\section{Surface generation leakage from a continuum of interface traps}

Traps at the isolation interface of a storage-node junction generate electron--hole pairs wherever the interface is depleted. The junction field separates each pair, and the electron removes charge from a node that stores a high voltage. The aim is the mean current density $J$ of this path when the traps are spread continuously over the gap.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The symbol $q$ is the positive elementary charge, $k$ is the Boltzmann constant and $T$ is a uniform temperature. $J$ is the magnitude of the generation current per unit interface area.
\item The semiconductor is nondegenerate. The energy $E_i$ is the intrinsic level at the interface: a Fermi level placed there would give electron and hole densities both equal to $n_i$. Trap energies $E$ are measured relative to this local $E_i$.
\item Each trap holds zero or one electron and exchanges carriers with the two bands, but not with other traps. Any degeneracy factor is absorbed in the effective energy $E$.
\item Electrons and holes have the same capture cross section $s$ and the same thermal velocity $v_{\mathrm{th}}$. Both are independent of trap energy. The capture coefficient is therefore $c=s\,v_{\mathrm{th}}$ for either carrier.
\item Emission coefficients keep their equilibrium values when the junction is biased. Field-enhanced emission is thus excluded.
\item The mean number of traps per unit area and unit energy is a constant $D_{\mathrm{it}}$ from the valence-band edge $E_v$ to the conduction-band edge $E_c$.
\item The surface densities $n_s$ and $p_s$ are uniform over the area considered. Full depletion means $n_s/n_i\to0$ and $p_s/n_i\to0$.
\item Every generated pair is separated, with the electron collected by the storage node and the hole by the body.
\end{enumerate}

\subsection*{Transition rates of one trap}

Let $f$ be the probability that a trap at energy $E$ holds an electron. It captures electrons at the rate $c\,n_s(1-f)$ and emits them to the conduction band at the rate $e_n f$. In equilibrium with Fermi level $E_F$,
\begin{equation}
f_0=\frac{1}{1+e^{(E-E_F)/kT}},\qquad
n_s=n_i\,e^{(E_F-E_i)/kT}.
\end{equation}
Detailed balance requires $e_n f_0=c\,n_s(1-f_0)$. Since $(1-f_0)/f_0=e^{(E-E_F)/kT}$, the Fermi level cancels:
\begin{equation}
e_n=c\,n_1,\qquad n_1=n_i\,e^{(E-E_i)/kT}.
\end{equation}
Hole capture has the rate $c\,p_s f$, because it needs an occupied trap. Hole emission has the rate $e_p(1-f)$. With $p_s=n_i\,e^{(E_i-E_F)/kT}$ in equilibrium, the same argument gives
\begin{equation}
e_p=c\,p_1,\qquad p_1=n_i\,e^{-(E-E_i)/kT},\qquad n_1p_1=n_i^2 .
\end{equation}
By premise 5 these coefficients also hold under bias.

Electron capture and hole emission fill the trap, while electron emission and hole capture empty it. Hence
\begin{equation}
\frac{df}{dt}=c\,(n_s+p_1)-c\,(n_s+p_s+n_1+p_1)\,f .
\label{eq:dfdt}
\end{equation}
At fixed carrier densities the occupancy relaxes exponentially with the time constant
\begin{equation}
\tau=\frac{1}{c\,(n_s+p_s+n_1+p_1)}\le\frac{1}{2c\,n_i}.
\label{eq:tau}
\end{equation}
The bound follows from $n_1+p_1\ge2\sqrt{n_1p_1}=2n_i$. If the node voltage changes slowly compared with $\tau$, the trap is in a steady state, and setting $df/dt=0$ yields
\begin{equation}
f=\frac{n_s+p_1}{n_s+p_s+n_1+p_1}.
\label{eq:f}
\end{equation}

The net pair-generation rate $g$ of the trap equals its net rate of electron emission, $c\,[n_1f-n_s(1-f)]$. Substitution of \eqref{eq:f} gives the numerator
\begin{equation}
n_1(n_s+p_1)-n_s(p_s+n_1)=n_1p_1-n_sp_s=n_i^2-n_sp_s ,
\end{equation}
and therefore
\begin{equation}
g(E)=c\,\frac{n_i^2-n_sp_s}{n_s+p_s+n_1+p_1}.
\label{eq:g}
\end{equation}
This is the Shockley--Read--Hall rate for equal capture coefficients, with generation counted as positive.

\subsection*{The depleted interface}

Introduce the scaled energy $u=(E-E_i)/kT$, for which $n_1+p_1=2n_i\cosh u$. In the fully depleted limit \eqref{eq:g} becomes
\begin{equation}
g_0(u)=\frac{c\,n_i}{2\cosh u}.
\label{eq:g0}
\end{equation}
The rate is largest at $u=0$. A trap above $E_i$ waits for a hole emission, while a trap below $E_i$ waits for an electron emission. The slower of the two successive emissions limits pair generation on either side.

The leakage of a cell is $q$ times the sum of $g$ over its traps. The mean of such a sum over many nominally identical cells is the integral of $g$ weighted by the mean trap density. Per unit area,
\begin{equation}
J=q\,D_{\mathrm{it}}\int_{E_v}^{E_c}g_0\,dE
 =q\,c\,n_i\,kT\,D_{\mathrm{it}}\int_{-a}^{b}\frac{du}{2\cosh u},
\label{eq:Jint}
\end{equation}
where $dE=kT\,du$ and
\begin{equation}
a=\frac{E_i-E_v}{kT},\qquad b=\frac{E_c-E_i}{kT}.
\end{equation}

The substitution $y=e^u$, $du=dy/y$, turns the integrand into a standard form:
\begin{equation}
\int_{-a}^{b}\frac{du}{e^u+e^{-u}}
=\int_{e^{-a}}^{e^b}\frac{dy}{1+y^2}
=\arctan e^b-\arctan e^{-a}.
\end{equation}
For positive $y$, $\arctan y=\pi/2-\arctan(1/y)$. Thus
\begin{equation}
\int_{-a}^{b}\frac{du}{2\cosh u}
=\frac{\pi}{2}-\arctan e^{-a}-\arctan e^{-b}.
\label{eq:edges}
\end{equation}
Because $0\le\arctan y\le y$ for $y\ge0$, the deficit from $\pi/2$ lies between zero and $e^{-a}+e^{-b}$. It vanishes when both band edges lie many $kT$ from $E_i$. In that limit,
\begin{equation}
\boxed{J=q\,n_i\,s_0,\qquad
s_0=\frac{\pi}{2}\,s\,v_{\mathrm{th}}\,kT\,D_{\mathrm{it}}.}
\label{eq:result}
\end{equation}
The product $kT\,D_{\mathrm{it}}$ is a number per area. Multiplication by the area $s$ and the velocity $v_{\mathrm{th}}$ gives $s_0$ the dimension of velocity. It is the surface generation velocity of the depleted interface. If $D_{\mathrm{it}}$ is stated per electronvolt, $kT$ must be inserted in electronvolts.

\subsection*{Which traps carry the current}

A trap at $E_i$ generates $c\,n_i/2$ pairs per unit time, by \eqref{eq:g0}. Division of $J/q$ by this rate gives the density of traps at $E_i$ that would produce the same current:
\begin{equation}
N_{\mathrm{eq}}=\frac{n_is_0}{c\,n_i/2}=\pi\,kT\,D_{\mathrm{it}}.
\label{eq:Neq}
\end{equation}
The continuum thus acts as if a band of width $\pi kT$ had been collected at the intrinsic level.

The actual energy window follows from the integral over $|u|\le w$:
\begin{equation}
\int_{-w}^{w}\frac{du}{2\cosh u}=\arctan(\sinh w).
\end{equation}
To verify it, differentiate both sides with respect to $w$. Each derivative is $1/\cosh w$, and both sides vanish at $w=0$. Half of the full value $\pi/2$ is reached when $\sinh w=1$, or $w=\ln(1+\sqrt2)$. Half the mean current therefore comes from traps within $kT\ln(1+\sqrt2)$ of $E_i$.

The generation rate peaks at the intrinsic level and falls off on both sides within a few $kT$; the marked energies, at $u=\pm$0.881, enclose half the area under the curve. Plotted is the rate $g_0(u)$ of a single trap at the fully depleted interface, divided by its value at $u=0$. Because $D_{\mathrm{it}}$ is constant, equal areas under the curve stand for equal contributions to $J$.

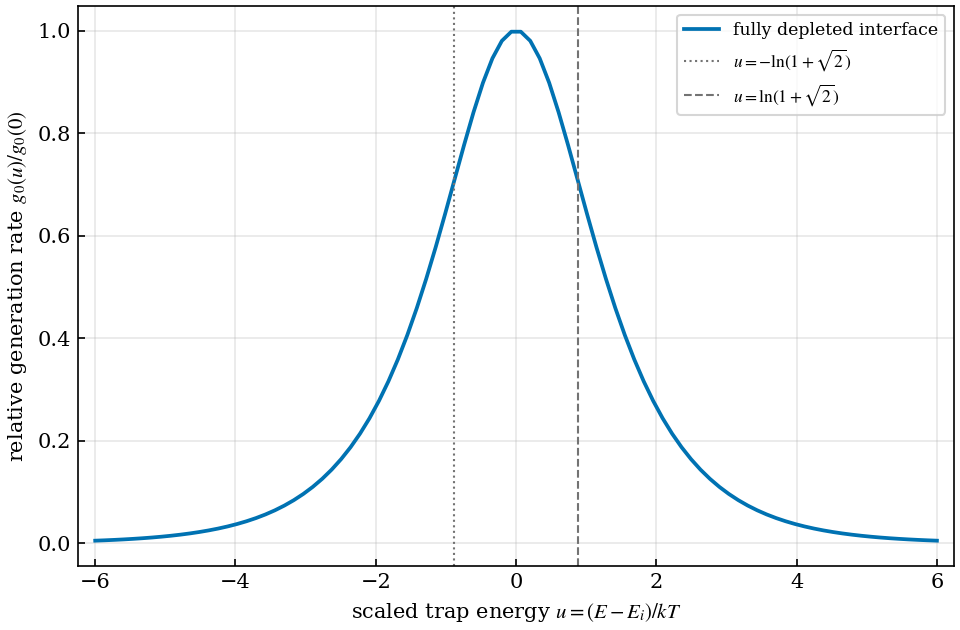

\subsection*{Residual carriers}

The depletion condition can be made quantitative with both band edges taken to infinity. Let $n_s=p_s=r\,n_i$ with $0\le r<1$. The rate \eqref{eq:g} is then
\begin{equation}
g(u)=c\,n_i\,\frac{1-r^2}{2r+2\cosh u}.
\end{equation}
Set $r=\cos\theta$ with $0<\theta\le\pi/2$ and again use $y=e^u$:
\begin{align}
\int_{-\infty}^{\infty}\frac{du}{2\cos\theta+2\cosh u}
&=\int_0^\infty\frac{dy}{(y+\cos\theta)^2+\sin^2\theta}\notag\\
&=\frac{1}{\sin\theta}\left[\frac{\pi}{2}-\arctan(\cot\theta)\right]
=\frac{\theta}{\sin\theta}.
\end{align}
The last step uses $\arctan(\cot\theta)=\pi/2-\theta$. Since $1-r^2=\sin^2\theta$, the ratio of the current to its fully depleted value is
\begin{equation}
\rho(r)=\frac{2}{\pi}\sqrt{1-r^2}\,\arccos r
=1-\frac{2r}{\pi}+O(r^2).
\label{eq:rho}
\end{equation}
The expansion follows from $\arccos r=\pi/2-r+O(r^3)$ and $\sqrt{1-r^2}=1+O(r^2)$. Residual carriers thus reduce the leakage to first order in $r$. At $r\to1$ the ratio tends to zero, as it must when $n_sp_s$ reaches $n_i^2$.

\subsection*{Temperature dependence}

Suppose that $s$, $D_{\mathrm{it}}$ and the gap $E_g=E_c-E_v$ do not depend on temperature. Let both effective densities of states vary as $T^{3/2}$ and let $v_{\mathrm{th}}$ vary as $T^{1/2}$. Then $n_i\propto T^{3/2}e^{-E_g/2kT}$. Together with the explicit factor $T$ in $s_0$, this gives
\begin{equation}
J\propto T^3e^{-E_g/2kT},\qquad
E_A\equiv kT^2\frac{d\ln J}{dT}=\frac{E_g}{2}+3kT.
\label{eq:EA}
\end{equation}
The local activation energy therefore exceeds half the gap by $3kT$.

\subsection*{From leakage to discharge time}

Let $A$ be the depleted interface area and $C$ a constant storage capacitance. The mean leakage current is $I=JA$. In \eqref{eq:result} the node voltage does not appear, so $I$ stays constant while the same area remains fully depleted. Charge conservation, $C\,dV/dt=-I$, then gives a linear fall of the node voltage. A loss $\Delta V$ takes the time
\begin{equation}
t_r=\frac{C\,\Delta V}{J\,A}
=\frac{2\,C\,\Delta V}{\pi\,q\,n_i\,s\,v_{\mathrm{th}}\,kT\,D_{\mathrm{it}}\,A}.
\label{eq:tr}
\end{equation}
This is the discharge time at the mean current. The individual times are $C\Delta V/I_j$ for cells with currents $I_j$. The function $1/I$ is convex for $I>0$, so Jensen's inequality gives $\langle1/I_j\rangle\ge1/\langle I_j\rangle$. Hence $t_r$ is a lower bound on the mean of the individual discharge times when this path is the sole leakage path.

\subsection*{Illustration: the sidewalls of a saddle-fin access transistor}

Consider a model saddle-fin access transistor at 358 K. Two isolation-facing sidewalls next to the storage junction are depleted, each over a height of 150 nm and a length of 40 nm. Their total area is
\begin{equation}
A=2\,h_f\,l_f,
\end{equation}
or 12000 nm$^2$. The storage capacitance is 10 fF and the tolerated voltage loss is 0.3 V.

The semiconductor is a model with an assumed gap of 1.1 eV and assumed effective densities of states of 3 × 10¹⁹ cm$^{-3}$ in each band at the stated temperature. Equal densities place $E_i$ at midgap, and
\begin{equation}
n_i=N_b\,e^{-E_g/2kT}
\end{equation}
gives an intrinsic density of 5.43 × 10¹¹ cm$^{-3}$. The assumed interface parameters are a cross section $s$ of 10⁻¹⁵ cm$^2$, a thermal velocity of 10⁷ cm/s and a trap density $D_{\mathrm{it}}$ of 10¹¹ cm$^{-2}$\,eV$^{-1}$.

\emph{Generation velocity and current.} Equation \eqref{eq:result} gives $s_0$ as 48.5 cm/s and $J$ as 4.21 × 10⁻⁶ A/cm$^2$. The mean current through the two sidewalls is 5.05 × 10⁻¹⁶ A. From \eqref{eq:tr}, the discharge time at this current is 5.93 s.

\emph{Band edges.} Each edge lies 17.8 times $kT$ from $E_i$. Numerical integration of \eqref{eq:Jint} between these finite edges agrees with the boxed result to within one part in a million.

\emph{Steady state.} The bound \eqref{eq:tau} on the trap relaxation time is 9.22 × 10⁻⁵ s. This is less than a thousandth of $t_r$, consistent with the steady-state premise.

\emph{Residual carriers.} If each surface density were an assumed 0.01 times $n_i$, \eqref{eq:rho} would lower the current by 0.64 percent.

\emph{Trap count.} The expected number of traps in the area, over the whole gap, is $D_{\mathrm{it}}E_gA$, or 13.2. By \eqref{eq:Neq}, their mean leakage equals that of 1.16 traps at the intrinsic level. The calculated current is therefore a mean over cells, and individual cells differ through the number and energies of their traps.

\emph{Sidewall scaling.} At fixed $D_{\mathrm{it}}$, doubling the depleted sidewall height doubles $A$ and the mean current, and halves $t_r$. Halving $D_{\mathrm{it}}$ at the doubled height restores both values.